Question: Why do equilibrium fluctuations fix the response to a weak field?

A classical system at temperature T has been sitting in a weak field f, coupled to an observable A, since the distant past. At t = 0 the field is switched off. I would like to prove that an observable B then relaxes as ⟨δB(t)⟩ = βf⟨δB(t) δA(0)⟩, that the response function is φ_BA(t) = −β dC_BA/dt for t > 0, and that Im χ_AA(ω) = (βω/2) S_AA(ω).

The left sides describe a disturbed system and the right sides an undisturbed one, so why are they equal? What has to be assumed, where do the minus sign and the factor 1/2 come from, and in what sense does a spontaneous fluctuation decay like a prepared one? Can the relations be worked through for Debye relaxation, say in a model of water absorbed in the porous oxide of a chip, with an assumed relaxation time of 8 ps at 298 K?

Answer

The field changes the statistical weights of the initial states, and once it is off, each of those states moves as it would in the undisturbed system. To first order the change of weight is proportional to the initial fluctuation of A, so the disturbed average becomes an equilibrium correlation with that fluctuation. The steps below turn this statement into the three formulas.

1. Premises and conventions

Let Γ = (q, p) stand for all coordinates and momenta of the system, including those of any heat bath, and let β = 1/(k_B T).

(P1) Dynamics. The motion obeys Hamilton's equations with

  H(Γ, t) = H₀(Γ) − f(t) A(Γ).   (1)

The functions H₀, A and B are real and smooth and have no explicit time dependence, and the motion exists for all times. The sign in (1) means that a positive field lowers the energy of states with larger A.

(P2) Equilibrium. Without the field the distribution is canonical, ρ₀ = exp(−βH₀)/Z₀, with Z₀ the normalising integral. A constant field "held since the distant past" means that the distribution is the canonical one of H₀ − fA at the same temperature.

(P3) Regularity. The averages that appear exist and may be expanded in f and differentiated in t under the integral sign. The response is taken to first order in f.

(P4) Decay. The correlation functions defined below tend to zero as t → ∞, and they and their time derivatives are absolutely integrable.

Write ⟨…⟩₀ for an average over ρ₀, and put δA = A − ⟨A⟩₀ and δB = B − ⟨B⟩₀. Let Γ(t) be the point reached from Γ after a time t of field-free motion. Inside an equilibrium average, B(t) means B(Γ(t)). The symbol ⟨δB(t)⟩_f means the mean of B at time t in the ensemble disturbed by the field, minus ⟨B⟩₀. The correlation function and the spectrum are

  C_BA(t) = ⟨δB(t) δA(0)⟩₀,   (2)

  S_AA(ω) = ∫ C_AA(t) exp(iωt) dt, over −∞ < t < ∞.   (3)

Thus S_AA is a two-sided spectrum in angular frequency. Oscillating fields are written with the factor exp(−iωt). The Poisson bracket is

  {F, G} = Σ (∂F/∂q ∂G/∂p − ∂F/∂p ∂G/∂q),

summed over the degrees of freedom, and Ȧ = {A, H₀} is the rate of change of A in the field-free motion.

2. Stationarity of the correlations

The field-free motion conserves H₀, and by Liouville's theorem it conserves phase-space volume. It therefore leaves the measure ρ₀ dΓ unchanged. Taking Γ(s) instead of Γ as the integration variable gives, for any s,

  ⟨δB(t + s) δA(s)⟩₀ = ⟨δB(t) δA(0)⟩₀ = C_BA(t).   (4)

Two consequences will be needed. First, differentiate (4) with respect to s at s = 0. The right side does not depend on s. On the left, the derivative of the first factor gives dC_BA/dt, and that of the second gives ⟨δB(t) Ȧ(0)⟩₀. The two terms add to zero, so

  ⟨δB(t) Ȧ(0)⟩₀ = −dC_BA/dt.   (5)

Second, put B = A and s = −t in (4). The left side becomes ⟨δA(0) δA(−t)⟩₀. The two factors are ordinary numbers and can be exchanged, so

  C_AA(−t) = C_AA(t).   (6)

The autocorrelation is therefore real and even. This followed from stationarity, with no premise about time-reversal symmetry.

3. Relaxation after the field is switched off

Let the field have the constant value f for t < 0 and vanish for t > 0. By (P2) the distribution at t = 0 is proportional to exp(−βH₀) exp(βfA). Write A = ⟨A⟩₀ + δA. The constant factor exp(βf⟨A⟩₀) cancels on normalising, which leaves

  ρ_f(Γ) = ρ₀(Γ) exp(βf δA(Γ)) / ⟨exp(βf δA)⟩₀.   (7)

A finite jump in the field changes the forces but produces no jump in coordinates or momenta. The system therefore starts from (7), and for t > 0 each point Γ moves to Γ(t) under H₀. Averaging δB(Γ(t)) over the initial points gives

  ⟨δB(t)⟩_f = ⟨δB(t) exp(βf δA(0))⟩₀ / ⟨exp(βf δA)⟩₀.   (8)

No expansion has been made so far, and the right side already consists of equilibrium averages. The field appears in the weight and has dropped out of the motion.

Now expand in f, as (P3) allows. The numerator is

  ⟨δB(t)⟩₀ + βf ⟨δB(t) δA(0)⟩₀ + O(f²),

and its first term vanishes because the equilibrium mean of B is the same at all times. The denominator is 1 + βf⟨δA⟩₀ + O(f²), which equals 1 + O(f²) because ⟨δA⟩₀ = 0. Hence

  ⟨δB(t)⟩_f = βf C_BA(t) + O(f²), for t ≥ 0.   (9)

This is the first formula. At t = 0 it gives the static susceptibility, defined as the equilibrium shift of B per unit of weak constant field:

  χ_BA(static) = β ⟨δB δA⟩₀.   (10)

For B = A the right side is β times a variance, so a weak field cannot shift the mean of A against its own direction.

4. Onsager regression

To compare (9) with spontaneous fluctuations, sort the equilibrium trajectories by their initial value a of δA. Let P(a) be the equilibrium probability density of a, with variance C_AA(0) > 0. Let b(t|a) be the mean of δB(t) over the trajectories that start with δA(0) = a. This conditional mean describes how a spontaneous fluctuation of size a evolves on average.

Averaging first at fixed a and then over a turns (2) and (8) into

  C_BA(t) = ∫ P(a) a b(t|a) da,

  ⟨δB(t)⟩_f = ∫ P_f(a) b(t|a) da,   (11)

where P_f(a) = P(a) exp(βfa)/⟨exp(βf δA)⟩₀. The same function b(t|a) stands in both lines, because the extra weight in (7) is constant among states with the same a. The field changes how often a given a occurs and leaves the mean evolution from that a unchanged.

Next find the multiple k(t)a that best represents b(t|a), in the sense of minimising ∫ P(a) [b(t|a) − ka]² da. The derivative with respect to k is −2C_BA(t) + 2kC_AA(0). The minimum therefore lies at

  k(t) = C_BA(t)/C_AA(0).   (12)

On the other hand, (9) with B = A and t = 0 says that the prepared displacement is ⟨δA(0)⟩_f = βf C_AA(0) to first order. Using this to eliminate βf from (9) gives

  ⟨δB(t)⟩_f = k(t) ⟨δA(0)⟩_f + O(f²).   (13)

Equations (12) and (13) are Onsager's regression law: a weak prepared displacement relaxes with the linear regression coefficient of the spontaneous fluctuations. If b(t|a) is itself proportional to a, the minimised integral is zero and b(t|a) = k(t)a. In that case a spontaneous fluctuation of any size decays, on average, along the same curve as the prepared displacement.

5. Response to an arbitrary weak field

Now let the system be in the state ρ₀ up to a time t₀, and let a bounded field f(t) act afterwards. The distribution obeys Liouville's equation, which with (1) reads

  ∂ρ/∂t + {ρ, H₀} = f(t) {ρ, A}.   (14)

Put ρ = ρ₀ + ρ₁ + O(f²), with ρ₁ of first order in the field. The zeroth order is satisfied because ρ₀ is a function of H₀. On the right side, the chain rule and the antisymmetry of the bracket give

  {ρ₀, A} = −βρ₀ {H₀, A} = βρ₀ Ȧ.

The first-order equation is therefore

  ∂ρ₁/∂t + {ρ₁, H₀} = β f(t) ρ₀ Ȧ.   (15)

Its left side is the total time derivative of ρ₁ along a field-free trajectory, so it can be integrated along that trajectory. The trajectory that arrives at Γ at time t was at Γ(s − t) at time s, and ρ₀ is constant along it. With ρ₁ = 0 at t₀,

  ρ₁(Γ, t) = βρ₀(Γ) ∫ f(s) Ȧ(Γ(s − t)) ds, over t₀ < s < t.   (16)

Multiply by δB(Γ) and integrate over phase space. The average under the time integral is ⟨δB(0) Ȧ(s − t)⟩₀. Shifting both times by t − s, as in (4), makes it ⟨δB(t − s) Ȧ(0)⟩₀. The response is thus a convolution,

  ⟨δB(t)⟩_f = ∫ φ_BA(t − s) f(s) ds, over t₀ < s < t,   (17)

whose kernel, the response function, is β⟨δB(t) Ȧ(0)⟩₀ for positive argument. By (5),

  φ_BA(t) = −β dC_BA/dt, for t > 0.   (18)

This is the second formula. Its minus sign came from moving the time derivative from A to B in (5). Fields at times later than t do not enter (17), which we express by setting φ_BA(t) = 0 for t < 0.

By (P4) the kernel is absolutely integrable, so for a bounded field we may let t₀ → −∞ in (17). Take again a field equal to f for s < 0 and zero afterwards, and substitute t′ = t − s. For t > 0,

  ⟨δB(t)⟩_f = f ∫ φ_BA(t′) dt′, over t < t′ < ∞,

  ⟨δB(t)⟩_f = βf [C_BA(t) − C_BA(∞)] = βf C_BA(t).   (19)

This reproduces (9). Section 3 started from a canonical state in the field, whereas this section built the initial state dynamically from ρ₀. The condition C_BA(∞) = 0 in (P4) is what makes the two preparations agree to first order. Conversely, differentiating (19) with respect to t recovers (18), so the switch-off curve determines the linear response to any bounded field.

6. The fluctuation-dissipation theorem

Insert f(t) = Re[f₀ exp(−iωt)] in (17), with t₀ → −∞. The same substitution t′ = t − s gives ⟨δB(t)⟩_f = Re[χ_BA(ω) f₀ exp(−iωt)], where the susceptibility is

  χ_BA(ω) = ∫₀^∞ φ_BA(t) exp(iωt) dt.   (20)

Insert (18) and integrate by parts. The boundary term is −βC_BA(t) exp(iωt) taken between 0 and ∞. It vanishes at the upper limit by (P4) and contributes βC_BA(0) at the lower one. Therefore

  χ_BA(ω) = βC_BA(0) + iωβ ∫₀^∞ C_BA(t) exp(iωt) dt.   (21)

At ω = 0 this agrees with (10). Now set B = A and write χ_AA = χ′ + iχ″. Since C_AA is real, the imaginary part of (21) is

  χ″(ω) = βω ∫₀^∞ C_AA(t) cos(ωt) dt.

Since C_AA is even by (6), the sine part of (3) cancels and the two halves of the time axis contribute equally to the cosine part:

  S_AA(ω) = 2 ∫₀^∞ C_AA(t) cos(ωt) dt.

Comparing the last two equations gives

  Im χ_AA(ω) = (βω/2) S_AA(ω).   (22)

This is the classical fluctuation-dissipation theorem. The factor 1/2 arises because the causal response integrates over positive times, while the spectrum integrates over both signs of time. The result holds to first order in the field under (P1) to (P4), with the sign of the coupling in (1) and the Fourier conventions of (3) and (20).

7. What the two sides measure

The left side of (22) measures absorption. Along a trajectory in the field, dH/dt = ∂H/∂t = −A df/dt. For a periodic field, define the mean absorbed power as the average of this rate over the ensemble and over one period. For f = f₀ cos(ωt) with real f₀, the linear response is

  ⟨δA(t)⟩_f = f₀ [χ′ cos(ωt) + χ″ sin(ωt)].

Multiply the mean of A by −df/dt = f₀ω sin(ωt) and average over a period. The constant ⟨A⟩₀ and the term in χ′ average to zero, and sin²(ωt) averages to 1/2. To second order in f₀ the mean absorbed power is

  P_abs = (1/2) ω χ″(ω) f₀² = (β/4) ω² S_AA(ω) f₀².   (23)

The right side of (22) measures the strength of the fluctuations at frequency ω. Take an equilibrium record of duration Θ and form its Fourier integral X(ω) = ∫ δA(t) exp(iωt) dt over 0 < t < Θ. In ⟨|X|²⟩₀, which is a double time integral, the integrand depends on the difference t of the two times by (4). At fixed difference the remaining integration gives a length Θ − |t|, so

  ⟨|X(ω)|²⟩₀/Θ = ∫ (1 − |t|/Θ) C_AA(t) exp(iωt) dt, over −Θ < t < Θ.   (24)

As Θ → ∞ the right side tends to S_AA(ω), by (P4) and dominated convergence. The left side is non-negative, so S_AA(ω) ≥ 0. By (23), a system in canonical equilibrium then cannot deliver net work to a weak periodic field at this order.

Fourier inversion of (3) at t = 0 gives C_AA(0) = (1/π) ∫₀^∞ S_AA(ω) dω, where the evenness of S_AA has been used. Substituting (22) and (10) yields the sum rule

  (2/π) ∫₀^∞ [χ″(ω)/ω] dω = β⟨δA²⟩₀ = χ_AA(0).   (25)

The absorption spectrum thus fixes both the variance and the static susceptibility.

Finally, consider the current J = dA/dt. Differentiation multiplies each Fourier component by −iω. The response of J to the field is therefore the admittance Y = −iωχ_AA, with real part G = ωχ″, and the spectrum of J is S_JJ = ω²S_AA. Equation (22) becomes

  S_JJ(ω) = 2k_B T G(ω).   (26)

Folding negative frequencies onto positive ones gives the one-sided spectrum per unit of ordinary frequency ν = ω/(2π), namely 2S_JJ = 4k_B T G. This is Nyquist's formula.

8. Debye relaxation, with both sides calculated separately

Take a model capacitor with square plates of side ℓ and gap d, filled with a porous oxide that holds absorbed water. We represent the water by N independent rigid dipoles of moment μ. By assumption each dipole feels the field U/d, where U is the voltage, and the oxide host adds a constant capacitance without loss, which we leave out of the response.

Let u be the cosine of the angle between a dipole and the field. The coupling energy is −(μU/d) Σu, summed over the dipoles. Comparison with (1) identifies

  f = U,  A = Q = (μ/d) Σu,

so Q is the dipoles' contribution to the charge conjugate to the voltage.

For the motion we assume rotational diffusion with coefficient D. The probability density W(u, t) on −1 ≤ u ≤ 1 obeys the Fokker-Planck equation

  ∂W/∂t = D ∂/∂u [(1 − u²)(∂W/∂u − xW)],  x = βμU/d.   (27)

The drift term is chosen so that the square bracket vanishes for the Boltzmann distribution W ∝ exp(xu), as (P2) requires. This stochastic law takes the place of (P1), so we calculate the fluctuations and the response separately from it and then compare them.

Multiply (27) by u and integrate by parts twice in the diffusion term and once in the drift term. The boundary terms vanish because of the factor 1 − u². The result is

  d⟨u⟩/dt = −2D⟨u⟩ + Dx⟨1 − u²⟩.   (28)

Define the relaxation time τ = 1/(2D).

Fluctuations. At zero voltage W = 1/2, so ⟨u⟩₀ = 0 and ⟨u²⟩₀ = 1/3. By (28), a dipole that starts at u₀ has the mean u₀ exp(−t/τ) at a later time t. Summing over dipoles gives b(t|a) = a exp(−t/τ), so this model has the proportional conditional mean described in section 4. Different dipoles are uncorrelated, and hence

  C_QQ(t) = [Nμ²/(3d²)] exp(−|t|/τ).   (29)

The integral of exp(−t/τ) cos(ωt) over positive t is τ/(1 + ω²τ²), which gives

  S_QQ(ω) = [Nμ²/(3d²)] 2τ/(1 + ω²τ²).   (30)

Switch-off. In a constant voltage the mean of u over W ∝ exp(xu) is coth x − 1/x = x/3 − x³/45 + …. After the voltage is set to zero, (28) makes this mean decay as exp(−t/τ). Thus

  ⟨Q(t)⟩_U = (Nμ/d)(coth x − 1/x) exp(−t/τ) = χ₀U (1 − x²/15 + …) exp(−t/τ),   (31)

with χ₀ = βNμ²/(3d²). The term linear in U equals βU C_QQ(t), which is (9). The leading relative correction is −x²/15, so in this model "weak" means x ≪ 1.

Driven response. To first order in the voltage, ⟨1 − u²⟩ in (28) may be replaced by its equilibrium value 2/3. Multiplying by Nμ/d gives Debye's relaxation equation,

  τ d⟨Q⟩/dt + ⟨Q⟩ = χ₀U(t).   (32)

Its response function is (χ₀/τ) exp(−t/τ), which equals −β dC_QQ/dt and confirms (18). For a voltage proportional to exp(−iωt), equation (32) gives

  χ_QQ(ω) = χ₀/(1 − iωτ),  χ″(ω) = χ₀ωτ/(1 + ω²τ²).   (33)

Multiplying (30) by βω/2 yields the same χ″, which confirms (22). Since 2ωτ ≤ 1 + ω²τ², with equality at ωτ = 1, the loss χ″ peaks there at the height χ₀/2.

9. Numerical illustration

Take T = 298 K and the assumed τ = 8 ps. Assume further a dipole moment μ = 2 debye, a dipole density n = 10²⁰ cm⁻³, a plate side ℓ = 10 μm and a gap d = 100 nm. All results below belong to this model.

The capacitor holds N = nℓ²d = 1.00 × 10⁹ dipoles. By (29) their equilibrium charge fluctuation has the root-mean-square value 1.22 × 10⁻¹⁸ C. Multiplying its variance by β gives χ₀ = 3.61 × 10⁻¹⁶ F. This added capacitance corresponds to an increase in relative permittivity of χ₀d/(ε₀ℓ²) = 0.0407, where ε₀ is the vacuum permittivity.

Hold the capacitor at U = 0.1 V. Then x = 0.00162, and the relative correction in (31) has the size x²/15 = 1.75 × 10⁻⁷. The prepared charge χ₀U is 3.61 × 10⁻¹⁷ C. One relaxation time after switch-off it has fallen to 1.33 × 10⁻¹⁷ C, a fraction 0.368 of its initial value. By (29), the equilibrium correlation falls to the same fraction in the same time.

At three frequencies, the spectrum from (30), the loss predicted from it by (22), and the loss of the driven system from (33) are as follows.

ωτ = 1/10, ν = 1.99 GHz
  S_QQ = 2.35 × 10⁻⁴⁷ C² s
  (βω/2) S_QQ = 3.57 × 10⁻¹⁷ F;  χ″ = 3.57 × 10⁻¹⁷ F

ωτ = 1, ν = 19.9 GHz
  S_QQ = 1.19 × 10⁻⁴⁷ C² s
  (βω/2) S_QQ = 1.80 × 10⁻¹⁶ F;  χ″ = 1.80 × 10⁻¹⁶ F

ωτ = 10, ν = 199 GHz
  S_QQ = 2.35 × 10⁻⁴⁹ C² s
  (βω/2) S_QQ = 3.57 × 10⁻¹⁷ F;  χ″ = 3.57 × 10⁻¹⁷ F

The charge spectrum falls with increasing frequency, and the factor ω in (22) turns it into a loss peak at 19.9 GHz. At that peak the conductance is G = χ₀/(2τ) = 2.25 × 10⁻⁵ S. By (23), a sinusoidal voltage of amplitude 0.1 V at this frequency deposits a mean power of 1.13 × 10⁻⁷ W. By (26), the same dipoles, with the plates held at zero voltage, produce at this frequency a one-sided current noise of 4k_B T G = 3.71 × 10⁻²⁵ A²/Hz.

The loss reaches its peak of χ₀/2 just where the charge spectrum has fallen to half its low-frequency value, at ωτ = 1. The curves show the spectrum (30), divided by S_QQ(0), and the loss that (22) predicts from it, divided by χ₀, against frequency for τ = 8 ps and T = 298 K. The three points are the losses of the driven system from (33), and they lie on the curve obtained from the equilibrium fluctuations alone.

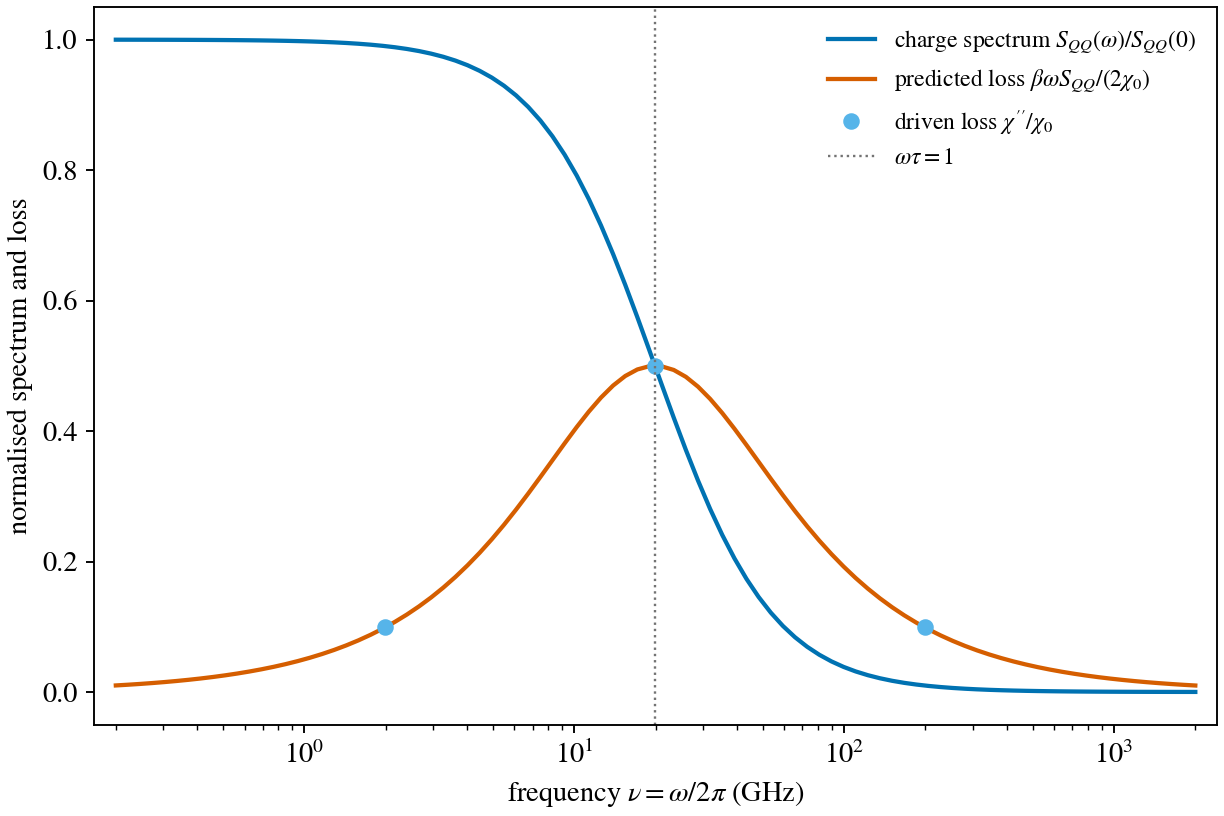

